\section*{Load and depth of an axisymmetric punch}

I want the load $P$ and the depth $h$ at which a rigid axisymmetric punch touches an elastic half-space over a disc of radius $a$. The case in view is the cone that stands in for a Berkovich pyramid on silica.

\textbf{Conventions.} The solid fills $z\ge 0$; it is homogeneous, isotropic and linearly elastic, with Young's modulus $E$, Poisson ratio $\nu$, shear modulus $G$ and
\begin{equation}
E^*=\frac{E}{1-\nu^2}=\frac{2G}{1-\nu}.
\end{equation}
The surface displacement $u(r)$ is positive into the solid and vanishes far away. The contact pressure $p(r)$ is positive in compression. There is no friction and no adhesion. The punch surface lies a height $f(r)$ above its tip, with $f(0)=0$. I take $f$ twice continuously differentiable in $r\ge0$ (one-sided at $r=0$, so that a cone is admitted), with $f'\ge 0$ and $f''\ge 0$. Boundary conditions are imposed on the undeformed plane $z=0$:
\begin{equation}
u(r)=h-f(r)\quad(r<a),\qquad p(r)=0\quad(r>a). \label{bc}
\end{equation}

\textbf{Claim.} If the profile continues smoothly past the contact edge,
\begin{equation}
h=a\int_0^a\frac{f'(r)\,dr}{\sqrt{a^2-r^2}},\qquad
P=2E^*\int_0^a\frac{r^2f'(r)\,dr}{\sqrt{a^2-r^2}}. \label{claim}
\end{equation}
A flat punch with a sharp edge at $r=a$ has a fixed contact radius and a free depth. For it I need the relation that precedes the edge condition,
\begin{equation}
P=2E^*\left[ah-S(a)\right],\qquad S(b)=\int_0^b f'(r)\sqrt{b^2-r^2}\,dr, \label{general}
\end{equation}
which gives $P=2E^*ah$ when $f=0$ on the contact.

\section*{Route A: Hankel transform and dual integral equations}

\textbf{Half-space response.} For a harmonic function $\varphi(r,z)$ I set
\begin{equation}
2Gu_r=(1-2\nu)\,\partial_r\varphi+z\,\partial_r\partial_z\varphi,\qquad
2Gu_z=-2(1-\nu)\,\partial_z\varphi+z\,\partial_z^2\varphi .
\end{equation}
The divergence is $2G\,\nabla\!\cdot\!\mathbf u=-2(1-2\nu)\,\partial_z^2\varphi$, and the Laplacian of $2G\mathbf u$ is $2\nabla\partial_z^2\varphi$. The equilibrium equation $\nabla^2\mathbf u+(1-2\nu)^{-1}\nabla(\nabla\!\cdot\!\mathbf u)=0$ is therefore satisfied. Hooke's law gives
\begin{equation}
\sigma_{rz}=z\,\partial_r\partial_z^2\varphi,\qquad
\sigma_{zz}=-\partial_z^2\varphi+z\,\partial_z^3\varphi ,
\end{equation}
so the plane $z=0$ carries no shear.

With $\varphi=e^{-kz}J_0(kr)$ the surface values are $u=(1-\nu)kJ_0(kr)/G$ and $p=k^2J_0(kr)$. Their ratio is $p/u=E^*k/2$. Superposing over $k$,
\begin{equation}
u(r)=\int_0^\infty A(k)J_0(kr)\,dk,\qquad
p(r)=\frac{E^*}{2}\int_0^\infty kA(k)J_0(kr)\,dk. \label{hankel}
\end{equation}
Conditions (\ref{bc}) now form a pair of dual integral equations for $A(k)$.

\textbf{A form that clears the outside.} I start from
\begin{equation}
\int_0^\infty e^{-sk}J_0(kr)\,dk=\frac{1}{\sqrt{r^2+s^2}},\qquad \mathrm{Re}\,s>0,
\end{equation}
put $s=\epsilon+it$ and let $\epsilon\to0^+$. The real and imaginary parts give
\begin{equation}
\int_0^\infty\! J_0(kr)\cos kt\,dk=\frac{\Theta(r-t)}{\sqrt{r^2-t^2}},\qquad
\int_0^\infty\! J_0(kr)\sin kt\,dk=\frac{\Theta(t-r)}{\sqrt{t^2-r^2}}, \label{weber}
\end{equation}
where $\Theta$ is the unit step. I read the pressure integral in the same limiting sense and try
\begin{equation}
A(k)=\int_0^a\chi(t)\cos kt\,dt .
\end{equation}
Integration by parts gives $kA=\chi(a)\sin ka-\int_0^a\chi'(t)\sin kt\,dt$. By (\ref{weber}) the pressure vanishes for $r>a$, whatever $\chi$ is, and for $r<a$
\begin{equation}
p(r)=\frac{E^*}{2}\left[\frac{\chi(a)}{\sqrt{a^2-r^2}}-\int_r^a\frac{\chi'(t)\,dt}{\sqrt{t^2-r^2}}\right]. \label{pressure}
\end{equation}

\textbf{The inside.} The displacement condition becomes an Abel equation,
\begin{equation}
\int_0^r\frac{\chi(t)\,dt}{\sqrt{r^2-t^2}}=h-f(r). \label{abel}
\end{equation}
I multiply by $r/\sqrt{s^2-r^2}$, integrate over $r$ from $0$ to $s$, and exchange the order of integration. The inner integral is
\begin{equation}
\int_t^s\frac{r\,dr}{\sqrt{(s^2-r^2)(r^2-t^2)}}=\frac{\pi}{2},
\end{equation}
as the substitution $r^2=t^2+(s^2-t^2)\sin^2\theta$ shows. Hence
\begin{equation}
\frac{\pi}{2}\int_0^s\chi(t)\,dt=\int_0^s\frac{r\,[h-f(r)]}{\sqrt{s^2-r^2}}\,dr=sh-S(s),
\end{equation}
where the last step is an integration by parts. Differentiation gives
\begin{equation}
\chi(t)=\frac{2}{\pi}\left[h-g(t)\right],\qquad
g(t)=S'(t)=t\int_0^t\frac{f'(r)\,dr}{\sqrt{t^2-r^2}}. \label{chi}
\end{equation}

\textbf{Load.} I integrate (\ref{pressure}) over the disc, using $\int_0^t r\,dr/\sqrt{t^2-r^2}=t$:
\begin{equation}
P=\pi E^*\left[a\chi(a)-\int_0^a t\chi'(t)\,dt\right]=\pi E^*\int_0^a\chi(t)\,dt=2E^*\left[ah-S(a)\right].
\end{equation}
This is (\ref{general}).

\textbf{Edge condition.} Let the profile continue smoothly past $r=a$, and continue $\chi$ by (\ref{chi}). Equation (\ref{abel}) then holds for $r>a$ too, while the true displacement there contains the part $t<a$ alone. The gap between solid and punch is
\begin{equation}
u(r)-[h-f(r)]=-\int_a^r\frac{\chi(t)\,dt}{\sqrt{r^2-t^2}},\qquad r>a .
\end{equation}
If $\chi(a)>0$, the gap is negative just outside the edge, and the bodies would overlap. If $\chi(a)<0$, equation (\ref{pressure}) gives tension just inside the edge, which a contact without adhesion cannot carry. So $\chi(a)=0$, that is, $h=g(a)$: the first half of (\ref{claim}).

Writing $r=t\sin\theta$ turns $g$ into $t\int_0^{\pi/2}f'(t\sin\theta)\,d\theta$, which does not decrease with $t$ because $f'\ge0$ and $f''\ge0$. Thus $\chi'\le0$; the pressure is nowhere negative inside and the gap is nowhere negative outside. Finally, inserting $h=g(a)$ into the load,
\begin{equation}
ah-S(a)=\int_0^a f'(r)\,\frac{a^2-(a^2-r^2)}{\sqrt{a^2-r^2}}\,dr=\int_0^a\frac{r^2f'(r)\,dr}{\sqrt{a^2-r^2}},
\end{equation}
which is the second half of (\ref{claim}).

\section*{Route B: point loads and reciprocity}

Here I stay in real space and never solve for the pressure under the curved punch. Boussinesq's solution for a normal point load $Q$ on the same half-space gives the surface displacement $Q/(\pi E^*s)$ at distance $s$.

\textbf{A test pressure.} On a disc of radius $b$ I place
\begin{equation}
q_b(r)=\frac{E^*}{\pi\sqrt{b^2-r^2}} .
\end{equation}
To find its displacement $w_b$ at a surface point, I use polar coordinates centred on that point. The area element $s\,ds\,d\phi$ cancels the $1/s$ of the point-load solution, so what remains is a sum over straight lines through the point. A line that cuts the disc in a chord of half-length $c$ contributes
\begin{equation}
\int_{-c}^{c}\frac{dx}{\sqrt{c^2-x^2}}=\pi,
\end{equation}
independent of $c$. From inside the disc, lines in an angular range $\pi$ count; from outside, lines in a range $2\arcsin(b/r)$. Multiplying by $1/(\pi E^*)$ and by $E^*/\pi$,
\begin{equation}
w_b(r)=1\quad(r\le b),\qquad w_b(r)=\frac{2}{\pi}\arcsin\frac{b}{r}\quad(r>b). \label{w}
\end{equation}
The test pressure thus pushes its disc down by a uniform unit length.

\textbf{Reciprocity.} The point-load displacement depends on the distance between load and observer alone, so it is symmetric in the two. For the punch field $(p,u)$ and the test field $(q_b,w_b)$ this symmetry gives
\begin{equation}
\int p\,w_b\,dA=\int q_b\,u\,dA .
\end{equation}
For $b\le a$ the right side samples $u$ where it is prescribed, and I can evaluate it:
\begin{equation}
\int_0^a p(r)\,w_b(r)\,2\pi r\,dr=2E^*\int_0^b\frac{r\,[h-f(r)]}{\sqrt{b^2-r^2}}\,dr=2E^*\left[bh-S(b)\right]. \label{betti}
\end{equation}

\textbf{Load.} With $b=a$ the weight $w_b$ equals one over the whole contact, and the left side is $P$. This is (\ref{general}) again, and with $f=0$ it is the flat punch, $P=2E^*ah$.

\textbf{Depth.} Now I take $b$ slightly below $a$ and subtract (\ref{betti}) from its own value at $b=a$:
\begin{equation}
\int_b^a p(r)\left[1-w_b(r)\right]2\pi r\,dr=2E^*\left[(a-b)h-S(a)+S(b)\right]. \label{diff}
\end{equation}
Suppose $p$ stays below some bound $p_{\max}$ near the edge. By (\ref{w}), $1-w_b\le(2/\pi)\arccos(b/a)$ in the annulus, so the left side is at most
\begin{equation}
p_{\max}\,\pi(a^2-b^2)\,\frac{2}{\pi}\arccos\frac{b}{a} .
\end{equation}
Divided by $a-b$, this tends to zero as $b\to a$. The right side of (\ref{diff}), divided likewise, tends to $2E^*[h-S'(a)]$. Hence
\begin{equation}
h=S'(a)=a\int_0^a\frac{f'(r)\,dr}{\sqrt{a^2-r^2}} .
\end{equation}
In this derivative the end-point term drops out because $\sqrt{a^2-r^2}$ vanishes at $r=a$. Putting $h=S'(a)$ into $P=2E^*[ah-S(a)]$ and combining the two integrands over the common denominator $\sqrt{a^2-r^2}$ leaves $r^2f'(r)$ in the numerator, which completes (\ref{claim}).

The same argument shows why the flat punch needs separate treatment: with $f=0$, a bounded edge pressure would force $h=0$. A flat punch pressed to $h>0$ therefore has an unbounded edge pressure.

\section*{The cone on a model silica half-space}

For a cone of half-angle $\alpha$, measured from the axis, $f=r\cot\alpha$. The two integrals give
\begin{equation}
h=\frac{\pi}{2}\,a\cot\alpha,\qquad P=\frac{\pi}{2}E^*a^2\cot\alpha=\frac{2}{\pi}E^*\tan\alpha\,h^2 .
\end{equation}
From (\ref{chi}), $\chi'=-\cot\alpha$, and (\ref{pressure}) yields $p=\tfrac12E^*\cot\alpha\,\mathrm{arcosh}(a/r)$.

\textbf{Which cone.} I call a cone equivalent to the pyramid if both have the same cross-section at the same distance $d$ from the apex. A three-sided pyramid whose faces make an angle $\theta$ with the axis has the cross-section $3\sqrt3\,d^2\tan^2\theta$; the cone has $\pi d^2\tan^2\alpha$. For $\theta=65.27^\circ$, equating them gives $\alpha=70.3^\circ$, and I use $\alpha=70.3^\circ$ below. The load that follows belongs to this cone; the equivalence equates areas and nothing else.

\textbf{Numbers.} I model the silica as a half-space with an assumed Young's modulus of 70 GPa and an assumed Poisson ratio of 0.2, so $E^*$ is 72.9 GPa. At a depth $h$ of 200 nm the model gives
\begin{itemize}
\item a contact radius $a=2h\tan\alpha/\pi$ of 356 nm;
\item a load $P$ of 0.00519 N;
\item a mean pressure $P/(\pi a^2)=\tfrac12E^*\cot\alpha$ of 13.1 GPa.
\end{itemize}
A flat punch with this contact radius and depth would carry 0.0104 N. That is twice the cone's load, since the cone formulas combine to $P=E^*ah$.

The contact pressure $p$ from (\ref{pressure}) is plotted against $r/a$ for the cone and for this flat punch, both with $E^*=72.9$ GPa, a depth of 200 nm and a contact radius of 356 nm. Under the cone it is highest near the axis and falls towards zero at the contact edge; under the flat punch it is lowest near the axis and climbs steeply towards the edge.

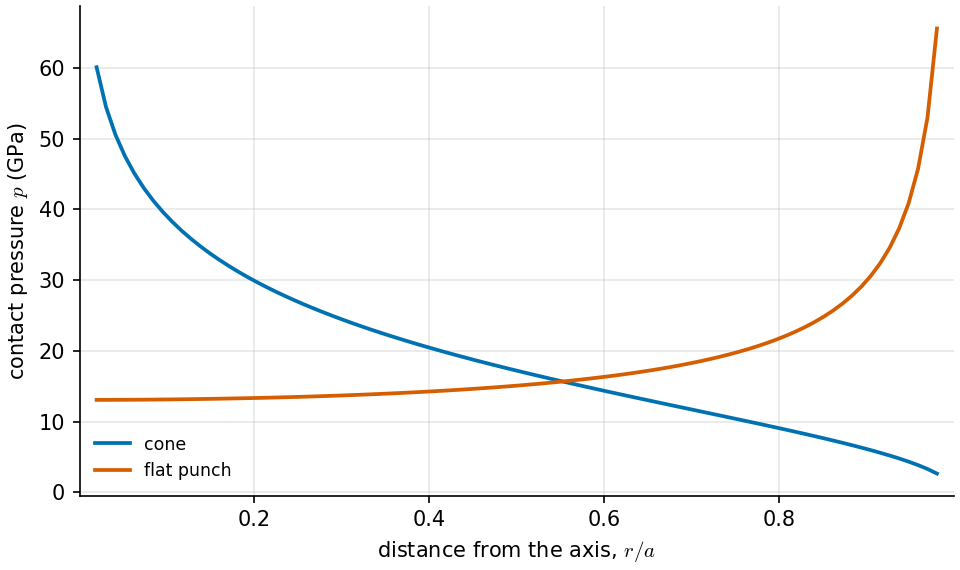

\section*{What each route assumes}

\textbf{Common to both.} The half-space is homogeneous, isotropic and linearly elastic; the punch is rigid and frictionless; the contact is a full disc; and the boundary conditions sit on the undeformed plane.

\textbf{Route A} assumes that the surface fields can be written as the Hankel integrals (\ref{hankel}). The trial form for $A(k)$ is no further restriction: it meets both conditions in (\ref{bc}), and for given $a$ and $h$ Kirchhoff's uniqueness theorem allows one solution of finite elastic energy. The depth then follows from two inequalities, no overlap outside and no tension inside, together with a profile that continues smoothly past the edge. The signs of $f'$ and $f''$ ensure that both inequalities hold everywhere.

\textbf{Route B} assumes Boussinesq's point-load solution and the existence of a contact field that satisfies (\ref{bc}). In place of the two inequalities it takes a bounded pressure near the edge as a premise. Route A supplies that premise for the smooth profiles treated here: once $\chi(a)=0$, the singular term in (\ref{pressure}) is gone, and the remaining integral tends to zero at the edge. The load relation (\ref{general}) needs no edge condition in either route.